How many lamellae can a closed-ended trench hold before their spacing becomes unstable?

I am modelling a symmetric diblock copolymer in a long, narrow trench. The lamellae stand across the trench like rungs of a ladder. Let x run along the trench. I take the side walls to be neutral and the trench to be narrow enough that the composition ψ depends on x alone, so zigzag modes are excluded from the start. The film obeys the Ohta-Kawasaki equation

∂ψ/∂t = ∂²/∂x² (−aψ + uψ³ − κ ∂²ψ/∂x²) − Bψ,

where ψ is dimensionless with zero mean, and the mobility is absorbed in the coefficients. This is a model film, with these assumed parameters:

a = 88 nm²/s
κ = 1000 nm⁴/s
B = 1.92 s⁻¹
u = 88 nm²/s

The trench has length L = 1800 nm. Its two ends are neutral and closed, which means ∂ψ/∂x = 0 and ∂³ψ/∂x³ = 0 at x = 0 and x = L.

I want to compare two compressed states, one with N = 61 whole periods in the trench and one with N = 62.

1. What is the smallest lamellar period that withstands small longitudinal modulations in a very long trench?
2. Does the finite length of my trench change the answer for the two states?
3. If one of them is unstable, which modulation grows fastest, and at what rate?

By "compressed" I mean a period shorter than that of the fastest-growing wave of the uniform film.

ANSWER

In a very long trench the lamellae withstand small longitudinal modulations if

4κq₀²Q² < e/3, with q₀² = a/(2κ) and e = a²/(4κ) − B,

to leading order in small e. Here q₀ + Q is the wave number of the lamellae. For your parameters the smallest stable period is 29.19 nm. The state with 61 periods is stable, and the one with 62 is not. The derivation follows.

Step 1. The uniform film

Insert a small wave ψ ∝ exp(σt) cos(kx) into the equation and drop the cubic term. Each second derivative gives −k², so

σ(k) = ak² − κk⁴ − B = e − κ(k² − q₀²)².

The second form is the first with the square completed. It shows that σ has its maximum e at k = q₀. With your values:

q₀ = √(a/(2κ)) = 0.2098 nm⁻¹
Λ₀ = 2π/q₀ = 29.95 nm
a²/(4κ) = 1.936 s⁻¹
e = 1.936 s⁻¹ − 1.92 s⁻¹ = 0.0160 s⁻¹

The ratio of e to a²/(4κ) is 0.83 percent. This is the small parameter of the calculation, and its smallness is what "weakly segregated" means here.

Near q₀, write k = q₀ + Q. Then k² − q₀² = 2q₀Q + Q², and to leading order

σ(q₀ + Q) = e − DQ², with D = 4κq₀² = 2a = 176 nm²/s.

Step 2. The lamellar state

Let the lamellae have wave number q = q₀ + Q and write ψ₀ = 2R cos(qx). The cubic term gives

ψ₀³ = 6R³ cos(qx) + 2R³ cos(3qx).

Take the cos(qx) part of the equation. The linear terms contribute 2Rσ(q), and the cubic term contributes −q²u·6R³. A steady state therefore needs

3uq²R² = σ(q).

So R² is of order e, and lamellae of this kind exist where σ(q) > 0.

The third harmonic can be dropped at this order. Its linear rate near q₀ is σ(3q₀) = e − (9 − 1)²κq₀⁴, which is negative and stays finite as e → 0. It is driven by a term of order R³, so its own amplitude is of order R³. Its feedback on the first harmonic is then of order R⁵, smaller than the retained cubic term by a factor of order R².

Step 3. Modulate the spacing

A longitudinal modulation with wave number K adds two sidebands to the lamellae:

δψ = α cos((q + K)x) + β cos((q − K)x).

Both must satisfy the conditions at the trench ends. The lamellae have q = 2πN/L, and the cosines allowed by the ends have wave numbers that are whole multiples of π/L. Hence K = mπ/L with m = 1, 2, 3 and so on.

The linearised cubic term is 3uψ₀²δψ, and ψ₀² = 2R² + 2R² cos(2qx). The constant part of ψ₀² returns each sideband to itself with weight 6uR². The cos(2qx) part turns each sideband into the other with weight 3uR². It also produces waves near 3q, which are dropped for the reason given in step 2.

Define σ± = σ(q ± K), h± = (q ± K)²/q² and σ = σ(q). Replace 3uq²R² by σ. The sidebands then obey

dα/dt = (σ₊ − 2h₊σ)α − h₊σβ
dβ/dt = −h₋σα + (σ₋ − 2h₋σ)β.

Now take Q and K of order √e. To leading order h± = 1 and σ± = e − D(Q ± K)². Introduce three rates:

P = DQ² (cost of the compression)
W = DK² (cost of the modulation)
G = e − P (equal to σ at this order)

The diagonal coefficients become −G − W ∓ 2DQK, and both off-diagonal ones become −G. The larger eigenvalue is

λ = −(G + W) + √(G² + 4PW),

because (2DQK)² = 4PW.

Step 4. The stability limit

Both G + W and the root are positive, so λ < 0 is equivalent to

(G + W)² > G² + 4PW.

Subtract G² and divide by W > 0. This leaves 2G + W > 4P. With G = e − P it becomes

P < e/3 + W/6.

In a very long trench K can be as small as you like, so W → 0 and the condition reduces to

4κq₀²Q² < e/3.

This is the Eckhaus limit. The lamellar state itself exists up to P = e, so the stable range of |Q| is the existing range divided by √3. The coefficient u sets the amplitude R and drops out of the limit.

Step 5. Smallest period in a very long trench

The largest stable shift in wave number is

Q_E = √(e/(3D))
= √[0.0160 s⁻¹ / (3 × 176 nm²/s)]
= 0.00550 nm⁻¹.

On the compressed side Q is positive, so the smallest stable period is

Λ_E = 2π/(q₀ + Q_E) = 29.19 nm.

Relative to Λ₀, that is a compression of 2.56 percent. Lamellae exist down to 2π/(q₀ + √(e/D)) = 28.65 nm. Between these two periods they are steady solutions, but unstable ones.

Step 6. Your two states

For each state, Q = 2πN/L − q₀ and P = DQ². Compare P with e/3 = 0.00533 s⁻¹.

N = 61
period L/N = 29.51 nm
Q = 0.00317 nm⁻¹
P = 0.00177 s⁻¹
P < e/3, so the state is stable for every K

N = 62
period L/N = 29.03 nm
Q = 0.00666 nm⁻¹
P = 0.00780 s⁻¹
P > e/3, so the state is unstable in a very long trench

The finite length helps the second state a little, because the longest modulation that fits has K = π/L. Its cost is

W₁ = D(π/L)² = 5.36 × 10⁻⁴ s⁻¹.

The limit on P therefore rises from e/3 to

e/3 + W₁/6 = 0.00542 s⁻¹.

The value of P for 62 periods still exceeds this. Expressed as a number of periods, the limit in your trench is

N < (L/2π)[q₀ + √(e/(3D) + (π/L)²/6)] = 61.68.

The largest stable whole number of periods is 61.

Step 7. How the state with 62 periods breaks up

For this state G = e − P = 0.00820 s⁻¹. The modulation with index m has W = m²W₁, which gives these growth rates:

m = 1: λ = 4.28 × 10⁻⁴ s⁻¹
m = 2: λ = 0.00124 s⁻¹
m = 3: λ = 0.00174 s⁻¹
m = 4: λ = 0.00153 s⁻¹
m = 5: λ = 4.37 × 10⁻⁴ s⁻¹
m = 6: λ = −0.00162 s⁻¹

As a function of W, λ is a falling straight line plus the square root of a rising one. It is therefore concave and has a single maximum. Since m = 3 beats both of its neighbours, it is the fastest mode to leading order. Step 8 keeps the terms of next order, which decide between m = 3 and m = 4.

The growing pattern squeezes some lamellae and spreads others. To see this, write the modulated wave as a complex amplitude

A = exp(iQx)[R + α′ exp(iKx) + β′ exp(−iKx)], with ψ = A exp(iq₀x) + complex conjugate.

Here α′ = α/2 and β′ = β/2. To first order the phase shift is (α′ − β′) sin(Kx)/R, and the amplitude changes by (α′ + β′) cos(Kx). For Q > 0 the growing eigenvector has |β| > |α| and opposite signs of α and β, so the phase shift is the larger part. A phase slip, which removes or adds a period, requires |A| to reach zero somewhere. The linear calculation gives the onset of the modulation and says nothing about the later moment of the slip.

Step 8. Growth rates without the last approximation

The step from the sideband equations to P, W and G dropped terms that are smaller by a factor of order √e (in units where a and κ are 1). You can test the verdict by keeping σ± and h± in full. The larger eigenvalue of the sideband equations in step 3 is then

λ = (M₁ + M₂)/2 + √[(M₁ − M₂)²/4 + h₊h₋σ²],

with M₁ = σ₊ − 2h₊σ and M₂ = σ₋ − 2h₋σ. For m = 3 this gives

N = 61: λ = −0.00322 s⁻¹
N = 62: λ = 0.00264 s⁻¹

The signs agree with step 6: this modulation decays at 61 periods and grows at 62. The next two modulations at 62 periods have the rates

m = 4: λ = 0.00273 s⁻¹
m = 5: λ = 0.00193 s⁻¹

Of all m from 1 to 2N, where q − K reaches zero, m = 4 has the largest rate. The fastest modulation therefore has the wavelength 2π/K = L/2 = 900.0 nm, and its amplitude grows by a factor of e (Euler's number here) in

1/λ = 366 s.

At 62 periods the growth rate rises above zero and peaks between m = 3 and m = 4, while at 61 periods it stays below zero for every m > 0 shown. The leading-order curve for 62 periods has a lower peak, at a smaller m, which is why it picks m = 3 instead of m = 4. The curves give λ against the modulation index m = KL/π, of which only whole values fit the trench, with a = 88 nm²/s, κ = 1000 nm⁴/s, B = 1.92 s⁻¹ and L = 1800 nm held fixed.

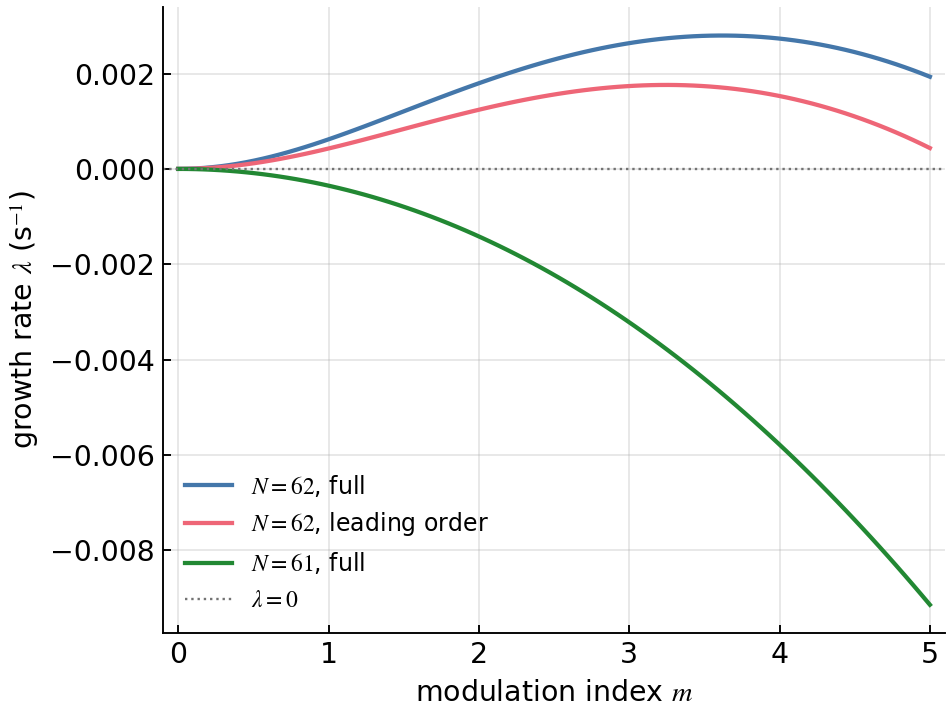

Answers to the three questions

1. In a very long trench the smallest stable period is 29.19 nm, to leading order in e.
2. The finite length raises the limit slightly but leaves both verdicts unchanged: 61 periods are stable, and 62 are unstable.
3. At 62 periods the m = 4 modulation, with a wavelength of 900.0 nm, grows fastest. Its rate from the full sideband equations is 0.00273 s⁻¹.